# Dead-end conversion limit of a slow ultraviolet imprint resist

## Problem

A model methacrylate resist with one double bond per molecule has spread and filled the cavities of a transparent template. From $t=0$ it is exposed at a wavelength $\lambda$ = 365 nm with constant intensity $J$. The light consumes the photoinitiator, so the supply of radicals dies away while monomer is still left. This is called dead-end polymerization.

All parameters in the table are assumed values of the model, and the numerical results belong to this model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Initial initiator concentration | $C_0$ | 100 mol/m³ |
| Absorption cross section of the initiator | $\sigma$ | 2 × 10⁻¹⁸ cm² |
| Cleavages per absorbed photon | $\phi$ | 0.5 |
| Fraction of fragments that start a chain | $f$ | 0.5 |
| Propagation constant | $k_p$ | 0.1 m³/(mol s) |
| Termination constant | $k_t$ | 10 m³/(mol s) |

Let $C$, $R$ and $M$ be the concentrations of initiator, chain radicals and monomer. The conversion is $X=1-M/M_0$, where $M_0$ is the initial monomer concentration. The premises are:

1. Intensity, temperature and concentrations are uniform in the layer. The volume is fixed, and the tabulated coefficients do not change with conversion.
2. Each cleavage destroys one initiator molecule and gives two fragments.
3. Radicals are lost in pairs, and the rate of loss of radicals is written $2k_tR^2$. There is no inhibitor and no trapping of radicals.
4. Monomer is consumed by irreversible propagation alone, at the rate $k_pRM$.
5. In parts (a) to (c) the radicals are in a steady state: their rate of loss equals their rate of formation at each instant.

**(a)** Derive $X(t)$ and its final value $X_\infty$.

**(b)** Evaluate $X_\infty$ for $J$ = 25, 100 and 400 mW/cm².

**(c)** The template is to be released at a conversion $X_*$ = 0.8. Find the intensity above which this target is out of reach, and the intensity that reaches it soonest.

**(d)** Drop premise 5 and start from $R(0)=0$. Recompute the conversion for the fastest exposure of part (c), and find the conversion after 600 s at 100 mW/cm².

## Solution

### (a) The conversion limit

A photon carries the energy $hc/\lambda$, with $h$ the Planck constant and $c$ the speed of light. The photon flux is therefore $\Phi=J\lambda/(hc)$. Each initiator molecule absorbs at the rate $\sigma\Phi$ and cleaves at the rate

$$k_d=\phi\sigma\Phi=\frac{\phi\sigma\lambda}{hc}\,J. \tag{1}$$

From $dC/dt=-k_dC$ we get $C=C_0e^{-k_dt}$. Each cleavage starts $2f$ chains on average, so the initiation rate is

$$R_i=R_{i0}\,e^{-k_dt},\qquad R_{i0}=2fk_dC_0. \tag{2}$$

The radical balance is

$$\frac{dR}{dt}=R_{i0}\,e^{-k_dt}-2k_tR^2. \tag{3}$$

Premise 5 sets the right-hand side to zero, which gives

$$R=R_0\,e^{-k_dt/2},\qquad R_0=\sqrt{\frac{R_{i0}}{2k_t}}. \tag{4}$$

Because of the square root, the radicals decay with half the rate constant of the initiator. By premise 4, $d\ln M/dt=-k_pR$, and integration gives

$$-\ln(1-X)=k_p\int_0^t R\,dt'=\Lambda\left(1-e^{-k_dt/2}\right),\qquad \Lambda=\frac{2k_pR_0}{k_d}. \tag{5}$$

The integral stays finite as $t\to\infty$, so the conversion stops short of one:

$$\boxed{X_\infty=1-e^{-\Lambda}=1-\exp\left(-\frac{2k_p}{k_d}\sqrt{\frac{R_{i0}}{2k_t}}\right)} \tag{6}$$

Inserting $R_{i0}$ from (2) and $k_d$ from (1) shows the dependence on intensity:

$$\Lambda=2k_p\sqrt{\frac{fC_0}{k_tk_d}}\;\propto\;J^{-1/2}. \tag{7}$$

Brighter light raises the radical concentration as $J^{1/2}$ but shortens its decay time $2/k_d$ as $J^{-1}$. Their product falls, and the conversion limit falls with it. The product $k_dt$ in (5) is fixed by the dose $Jt$, so at equal dose the brighter exposure also gives the lower conversion.

### (b) Numbers

At $J$ = 100 mW/cm² the steps are:

- Photon energy: $hc/\lambda$ = 5.44 × 10⁻¹⁹ J.
- Photon flux: $\Phi$ = (0.100 W/cm²)/(5.44 × 10⁻¹⁹ J) = 1.84 × 10¹⁷ cm⁻² s⁻¹.
- Cleavage constant: $k_d$ = 0.5 × (2 × 10⁻¹⁸ cm²) × (1.84 × 10¹⁷ cm⁻² s⁻¹) = 0.184 s⁻¹.
- Initiation rate: $R_{i0}$ = 2 × 0.5 × (0.184 s⁻¹) × (100 mol/m³) = 18.4 mol/(m³ s).
- Radical concentration: $R_0$ = √[(18.4 mol m⁻³ s⁻¹)/(2 × 10 m³ mol⁻¹ s⁻¹)] = 0.959 mol/m³.
- Exponent: $\Lambda$ = 2 × (0.1 m³ mol⁻¹ s⁻¹) × (0.959 mol/m³)/(0.184 s⁻¹) = 1.04.

The units cancel in $\Lambda$, and (6) gives $X_\infty$ = 0.648. The table lists all three intensities, together with the initial conversion rate $dX/dt=k_pR_0$.

| $J$ (mW/cm²) | $k_d$ (s⁻¹) | $k_pR_0$ (s⁻¹) | $\Lambda$ | $X_\infty$ |
|---|---|---|---|---|
| 25 | 0.0459 | 0.0479 | 2.09 | 0.876 |
| 100 | 0.184 | 0.0959 | 1.04 | 0.648 |
| 400 | 0.735 | 0.192 | 0.522 | 0.406 |

Each fourfold increase in intensity doubles the initial rate and halves $\Lambda$. The lowest of the three intensities has a limit above the target $X_*$, and the other two have limits below it.

### (c) Intensity ceiling and fastest cure

Define $\Lambda_*=-\ln(1-X_*)$ = 1.61. By (5), the target is reached in a finite time if and only if $\Lambda>\Lambda_*$. Setting $\Lambda=\Lambda_*$ in (7) gives the critical cleavage constant $k_c$, and (1) gives the corresponding intensity:

$$k_c=\frac{4k_p^2fC_0}{k_t\Lambda_*^2},\qquad J_c=\frac{hc}{\phi\sigma\lambda}\,k_c. \tag{8}$$

The values are $k_c$ = 0.0772 s⁻¹ and $J_c$ = **42.0 mW/cm²**. The ceiling scales as $k_p^2$: halving the propagation constant, with the other parameters fixed, lowers it by a factor of four.

For $J<J_c$ put $u=\Lambda_*/\Lambda=\sqrt{J/J_c}$, so that $k_d=k_cu^2$ and $0<u<1$. Solving (5) for the time at which $X=X_*$ gives

$$t_*=-\frac{2}{k_c}\,\frac{\ln(1-u)}{u^2}. \tag{9}$$

This time diverges both as $u\to0$ and as $u\to1$. Its derivative is

$$\frac{dt_*}{du}=\frac{2g(u)}{k_cu^3},\qquad g(u)=\frac{u}{1-u}+2\ln(1-u).$$

Since $g(0)=0$ and $g'(u)=(2u-1)/(1-u)^2$, the function $g$ falls until $u=1/2$ and then rises to infinity. It therefore has one zero inside the interval, which is the minimum of $t_*$. Numerically this zero is $u$ = 0.7153.

The fastest cure thus uses $J$ = 0.512 $J_c$ = **21.5 mW/cm²**, and by (9) it takes $t_*$ = **63.6 s**.

The conversion $X$ from (5) is plotted against intensity, with the tabulated parameters, for the shortest cure time $t_{\mathrm{min}}$ = 63.6 s, for a quarter of it and for four times it. Each of these curves passes through a maximum and then merges with the falling limit $X_\infty$, which drops below the target at $J_c$ = 42.0 mW/cm². The curve for $t_{\mathrm{min}}$ just touches the target at 21.5 mW/cm², while a longer exposure reaches it over a range of intensities below $J_c$.

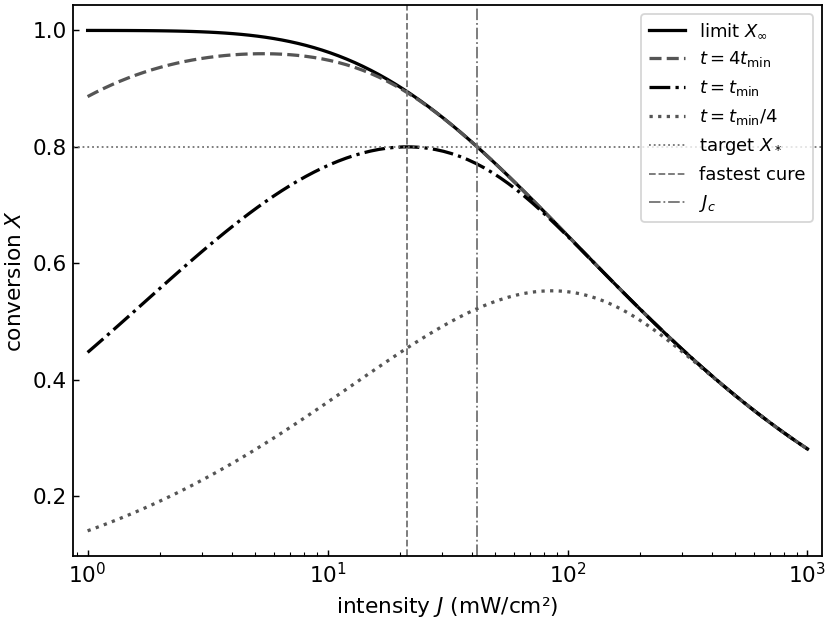

### (d) Without the steady state

Introduce the dimensionless variable

$$z=z_0\,e^{-k_dt/2},\qquad z_0=\frac{4k_tR_0}{k_d}=\frac{2k_t}{k_p}\,\Lambda,$$

with $R_0$ still defined as in (4). On the steady-state solution, the dropped term of (3) compares with the initiation rate as $|dR/dt|/R_i=1/z$. Premise 5 is therefore self-consistent while $z\gg1$. At a given $\Lambda$, a small ratio $k_p/k_t$ makes $z_0$ large, but $z$ falls towards zero during the exposure.

To solve (3) in full, substitute $R=\dot y/(2k_ty)$, where a dot denotes $d/dt$. The quadratic terms cancel and leave

$$\ddot y=2k_tR_{i0}\,e^{-k_dt}\,y,\qquad y(0)=1,\quad \dot y(0)=0.$$

With $d/dt=-(k_d/2)\,z\,d/dz$ this becomes $z^2y_{zz}+zy_z-z^2y=0$, the modified Bessel equation of order zero. Write $I_n$ and $K_n$ for the modified Bessel functions. The relations $I_0'=I_1$, $K_0'=-K_1$ and $I_0K_1+I_1K_0=1/z$ show that the initial conditions are met by

$$y=z_0\left[K_1(z_0)\,I_0(z)+I_1(z_0)\,K_0(z)\right]. \tag{10}$$

Since $\int_0^tR\,dt'=\ln y/(2k_t)$, the conversion is

$$X=1-y^{-k_p/(2k_t)}. \tag{11}$$

For the fastest exposure of part (c), $z$ falls from 450 to 128. Equation (11) then gives $X$ = **0.7999**, against the steady-state value 0.8.

At 100 mW/cm², $z_0$ = 209, and after 600 s the variable $z$ is far below one. Equation (11) gives $X$ = **0.658**, which exceeds the limit (6) by 0.0098.

At late times $I_0(z)\to1$ and $K_0(z)$ grows as $-\ln z$, so $y$ grows linearly in $t$. The remaining radicals then decay as $R\simeq1/(2k_tt)$, and the remaining monomer as

$$1-X\propto t^{-k_p/(2k_t)},$$

where $k_p/(2k_t)$ = 0.00500. Under premises 1 to 4, the dead-end limit (6) of this slow resist is therefore a plateau, on which each tenfold increase in time asymptotically removes a further 1.1 % of the monomer that is left.